\section*{The odd-integer condition in the double-cosine pendulum}

\subsection*{From methyl rotor to pendulum}

A methyl top turns by an angle $\alpha$ against a rigid frame. Energies are in wavenumbers. With a constant rotational parameter $F>0$ and barrier terms $V_3>0$, $V_6>0$,
\begin{equation}
H_t=-F\frac{d^2}{d\alpha^2}+\frac{V_3}{2}(1-\cos3\alpha)+\frac{V_6}{2}(1-\cos6\alpha).
\end{equation}
Put $\theta=3\alpha$ and use $1-\cos2\theta=2-2\cos^2\theta$. Then $H_t=9FH+V_3/2+V_6$, where
\begin{equation}\label{eq:H}
H=-\frac{d^2}{d\theta^2}-\eta\cos\theta-\beta^2\cos^2\theta,\qquad \eta=M\beta,
\end{equation}
\begin{equation}\label{eq:par}
\beta=\sqrt{\frac{V_6}{9F}},\qquad M=\frac{V_3}{6\sqrt{FV_6}}.
\end{equation}
A level $E$ of $H$ gives the torsional level $W=9FE+V_3/2+V_6$. The premise $V_6>0$ makes $\beta$ real and positive.

Rotor states have period $2\pi$ in $\alpha$, so the shift $\theta\to\theta+2\pi$ multiplies them by a cube root of unity. We treat the A levels, for which the factor is 1. Their even and odd states obey Neumann and Dirichlet conditions on $[0,\pi]$. By Sturm--Liouville theory the levels of one parity are simple.

The assumption to be examined is that $M$ is a positive odd integer.

\subsection*{Where the assumption enters}

\paragraph{Closure.}
Write $\psi=e^{\beta\cos\theta}u(\theta)$. The $\cos^2\theta$ term cancels, and $H\psi=E\psi$ becomes
\begin{equation}
Lu=(E+\beta^2)u,\qquad
L=-\frac{d^2}{d\theta^2}+2\beta\sin\theta\,\frac{d}{d\theta}-(M-1)\beta\cos\theta .
\end{equation}
With $e_m=e^{im\theta}$ and $j=(M-1)/2$,
\begin{equation}\label{eq:ladder}
Le_m=m^2e_m-\beta(j-m)\,e_{m+1}-\beta(j+m)\,e_{m-1}.
\end{equation}
Let $u=\sum_m c_me_m$ be a finite sum. Its highest term leaks upward unless $m=j$, and its lowest term leaks downward unless $m=-j$. A finite solution therefore needs $2j$ to be a non-negative integer. For even $M$ the indices are half-integers; the factor under $\theta\to\theta+2\pi$ is then $-1$, which no rotor state has. This leaves odd $M$.

For odd $M$ the $e_m$ with $|m|\le j$ span an invariant block of dimension $M$. Rescaling the basis makes it real and symmetric, with diagonal $m^2$ and off-diagonal entries $-\beta\sqrt{(j-m)(j+m+1)}$. The $c_m$ can thus be taken real, with $c_{-m}=\pm c_m$.

At $\beta=0$ the block has the eigenvalues $m^2$, $|m|\le j$. Levels of one parity are continuous in $\beta$ and cannot cross, so the block holds the lowest $j+1$ even and the lowest $j$ odd levels. The odd part is the even part without its $m=0$ row and column, so the two sets interlace. We number them $v=0,1,2,\dots$, with even $v$ for even states.

For $M=1$,
\begin{equation}
\psi=e^{\beta\cos\theta},\qquad E=-\beta^2 .
\end{equation}
For $M=3$ we have $L\sin\theta=\sin\theta$, $L1=-2\beta\cos\theta$ and $L\cos\theta=\cos\theta-2\beta$. Hence
\begin{equation}
E_1=1-\beta^2,\qquad E_{0,2}=\tfrac12-\beta^2\mp\tfrac12\sqrt{1+16\beta^2}.
\end{equation}

\paragraph{Duality.}
Substitute $\theta=\pi+2ix$, so that $\cos\theta=-\cosh2x$ and $d^2/d\theta^2=-\tfrac14\,d^2/dx^2$. Then $H$ goes into $(M^2-H_R)/4$, with the Razavy operator
\begin{equation}
H_R=-\frac{d^2}{dx^2}+(\zeta\cosh2x-M)^2,\qquad \zeta=2\beta .
\end{equation}
This maps the differential equations for any $M$. The assumption enters a second time through the boundary conditions. A block state becomes
\begin{equation}\label{eq:psiR}
\psi_R(x)=e^{-\beta\cosh2x}\sum_{m=-j}^{j}(-1)^mc_m\,e^{-2mx},
\end{equation}
which is square integrable on the real line because the sum is finite. Each block level thus has a Razavy partner $E_R$, with
\begin{equation}\label{eq:dual}
E=\frac{M^2-E_R}{4}.
\end{equation}
The minus sign reverses the order of the $M$ levels: the duality is anti-isospectral.

\subsection*{First correction to the levels}

Let $M=N+\delta$, with $N$ the nearest positive odd integer, and hold $\beta$ fixed. From here on $j=(N-1)/2$. The levels $E^{(0)}$, the coefficients $c_m$ and all averages refer to $M=N$. By \eqref{eq:H},
\begin{equation}
H=H_N-\delta\,\beta\cos\theta .
\end{equation}
The perturbation is bounded and preserves parity, so non-degenerate perturbation theory applies within each parity:
\begin{equation}\label{eq:first}
E=\bar E+O(\delta^2),\qquad \bar E=E^{(0)}-\delta\,\beta\,\langle\cos\theta\rangle .
\end{equation}
The modified Bessel functions $I_k$ obey $\int_0^{2\pi}e^{2\beta\cos\theta}e^{ik\theta}\,d\theta=2\pi I_k(2\beta)$. Since $|\psi|^2$ is even in $\theta$, the averages are finite sums:
\begin{equation}\label{eq:S}
\langle\cos p\theta\rangle=\frac{S_p}{S_0},\qquad
S_p=\sum_{m,n=-j}^{j}c_mc_n\,I_{m-n+p}(2\beta).
\end{equation}
For the ground state at $N=1$, and for the odd state at $N=3$ after use of $I_{k-1}(z)-I_{k+1}(z)=2kI_k(z)/z$,
\begin{equation}
\bar E_0=-\beta^2-\delta\,\beta\,\frac{I_1(2\beta)}{I_0(2\beta)},\qquad
\bar E_1=1-\beta^2-\delta\,\beta\,\frac{I_2(2\beta)}{I_1(2\beta)} .
\end{equation}

\paragraph{Remainder.}
Take the lowest block state of either parity (the odd one needs $N\ge3$), and use its $M=N$ wavefunction as a trial function for $H$. The mean energy is $\bar E$. The energy variance is
\begin{equation}
\sigma^2=\delta^2\beta^2\left[\frac12+\frac{S_2}{2S_0}-\frac{S_1^2}{S_0^2}\right].
\end{equation}
Let $E'$ be the next level of $H_N$ with the same parity. Since $|\cos\theta|\le1$, the min--max principle puts the corresponding level of $H$ at or above $E'-|\delta|\beta$. Provided this exceeds $\bar E$, Temple's inequality and the variational principle give
\begin{equation}\label{eq:temple}
\bar E-\rho\le E\le\bar E,\qquad \rho=\frac{\sigma^2}{E'-|\delta|\beta-\bar E}.
\end{equation}

\subsection*{First correction to the duality}

Follow the partner level $E_R$ to $M=N+\delta$ and define $\tilde E=(M^2-E_R)/4$. The levels of $H_R$ on the line are simple, and the derivative of $(M^2-H_R)/4$ with respect to $M$ is $\beta\cosh2x$. The Hellmann--Feynman theorem gives
\begin{equation}
\tilde E=E^{(0)}+\delta\,\beta\,\langle\cosh2x\rangle_R+O(\delta^2),
\end{equation}
with the average taken in the state \eqref{eq:psiR}. The modified Bessel functions $K_k$ obey $\int_{-\infty}^{\infty}e^{-2\beta\cosh2x-2kx}\,dx=K_k(2\beta)$. Since $\psi_R^2$ is even in $x$,
\begin{equation}
\langle\cosh2x\rangle_R=\frac{R_1}{R_0},\qquad
R_p=\sum_{m,n=-j}^{j}(-1)^{m+n}c_mc_n\,K_{m+n+p}(2\beta).
\end{equation}
Subtraction from \eqref{eq:first} gives the defect of \eqref{eq:dual}:
\begin{equation}\label{eq:defect}
D=E-\tilde E=-\delta\,\beta\left[\langle\cos\theta\rangle+\langle\cosh2x\rangle_R\right]+O(\delta^2).
\end{equation}
The bracket is positive, because $\langle\cosh2x\rangle_R>1$ and $\langle\cos\theta\rangle>-1$. The duality of the spectra thus breaks at first order for every block level. For $N=1$ the Wronskian relation $I_0(z)K_1(z)+I_1(z)K_0(z)=1/z$ reduces the defect to
\begin{equation}
D=-\frac{\delta}{2I_0(2\beta)K_0(2\beta)}+O(\delta^2).
\end{equation}

\subsection*{Size for a methyl torsion}

Take a model rotor of the propene kind, with the assumed parameters $F=7$~cm$^{-1}$, $V_3=700$~cm$^{-1}$ and $V_6=15$~cm$^{-1}$. The results below belong to this model and are not data for propene.

Equation \eqref{eq:par} gives $\beta=0.4880$ and $M=11.386$. Hence $N=11$, $j=5$ and $\delta=0.386$. At the same $F$ and $V_6$, the block closes for $V_3^{(0)}=6N\sqrt{FV_6}=676.3$~cm$^{-1}$. The excess barrier is
\begin{equation}
\Delta V_3=V_3-V_3^{(0)}=18F\beta\,\delta=23.7\ \mathrm{cm}^{-1}.
\end{equation}
The reference level is $W^{(0)}=9FE^{(0)}+V_3^{(0)}/2+V_6$. Adding the change of the constant $V_3/2$ to \eqref{eq:first} gives the first correction
\begin{equation}
\Delta W=\frac{\Delta V_3}{2}\left(1-\langle\cos\theta\rangle\right),
\end{equation}
which has the sign of $\delta$.

The table evaluates \eqref{eq:S} and \eqref{eq:temple} for the two lowest A levels; both meet the proviso of \eqref{eq:temple}. The value $W_{\rm num}$ comes from diagonalising \eqref{eq:H} at the model's $M$ in the plane waves $e_m$ with $|m|\le15$. Energies are in cm$^{-1}$.

\begin{center}
\begin{tabular}{lrr}
\hline
 & $v=0$ & $v=1$\\
\hline
$\langle\cos\theta\rangle$ & 0.8510 & 0.5471\\
$W^{(0)}$ & 102.676 & 297.219\\
$\Delta W$ & 1.766 & 5.368\\
$W^{(0)}+\Delta W$ & 104.441 & 302.587\\
remainder bound $9F\rho$ & 0.015 & 0.048\\
$W_{\rm num}$ & 104.427 & 302.542\\
\hline
\end{tabular}
\end{center}

Both numerical levels lie below $W^{(0)}+\Delta W$ by less than $9F\rho$. The bound is 0.87\,\% of the correction for $v=0$ and 0.90\,\% for $v=1$. The first correction raises the interval from $v=0$ to $v=1$ by 3.60~cm$^{-1}$, which is 1.9\,\% of its reference value of 194.5~cm$^{-1}$.

The barrier $V_3$ is varied in the figure over the range in which $N=11$ is the nearest odd integer, at fixed $F=7$~cm$^{-1}$ and $V_6=15$~cm$^{-1}$; the curves show the error $W^{(0)}+\Delta W-W_{\rm num}$ of the two lowest A levels and its bound $9F\rho$. Error and bound vanish at $V_3^{(0)}=676.3$~cm$^{-1}$, where the block closes, and grow roughly as $\delta^2$ on either side. For each level the error stays below its bound and follows it closely.

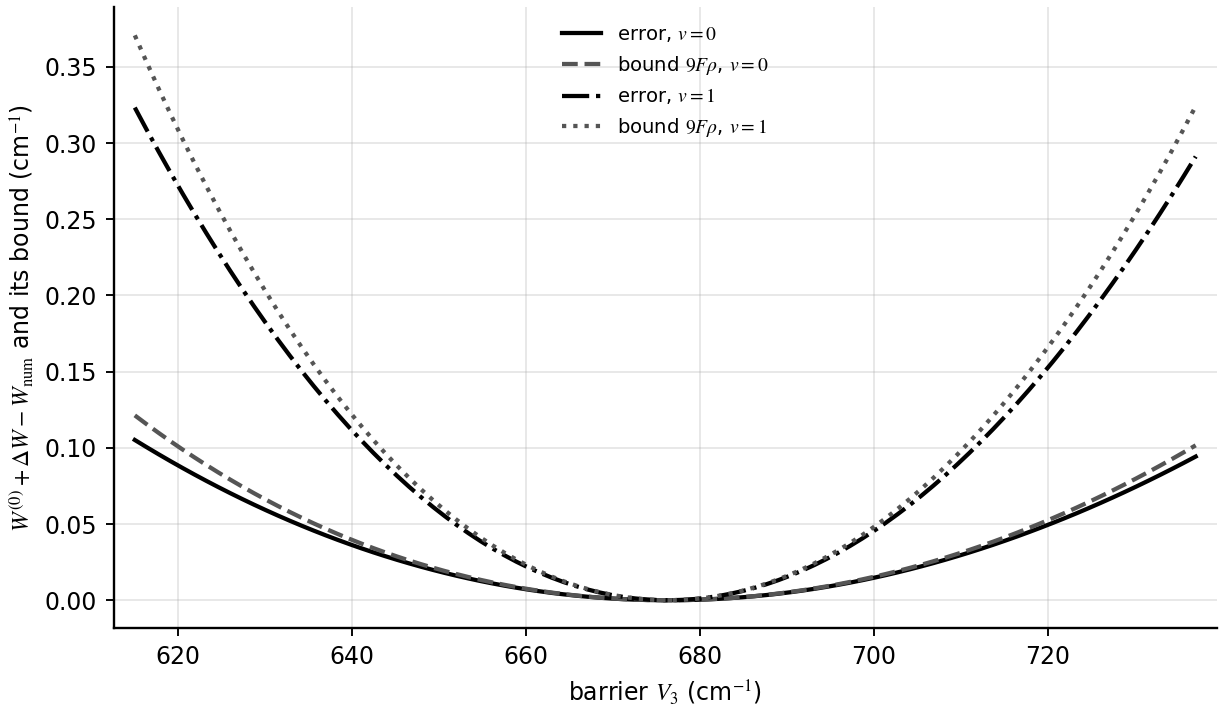

For the partner of the ground state, $\langle\cosh2x\rangle_R=5.82$. To first order, \eqref{eq:defect} then gives $9FD=-79.1$~cm$^{-1}$. Applied at the model's non-integer $M$, relation \eqref{eq:dual} places the ground level too high, by more than the whole correction $\Delta W$ to that level.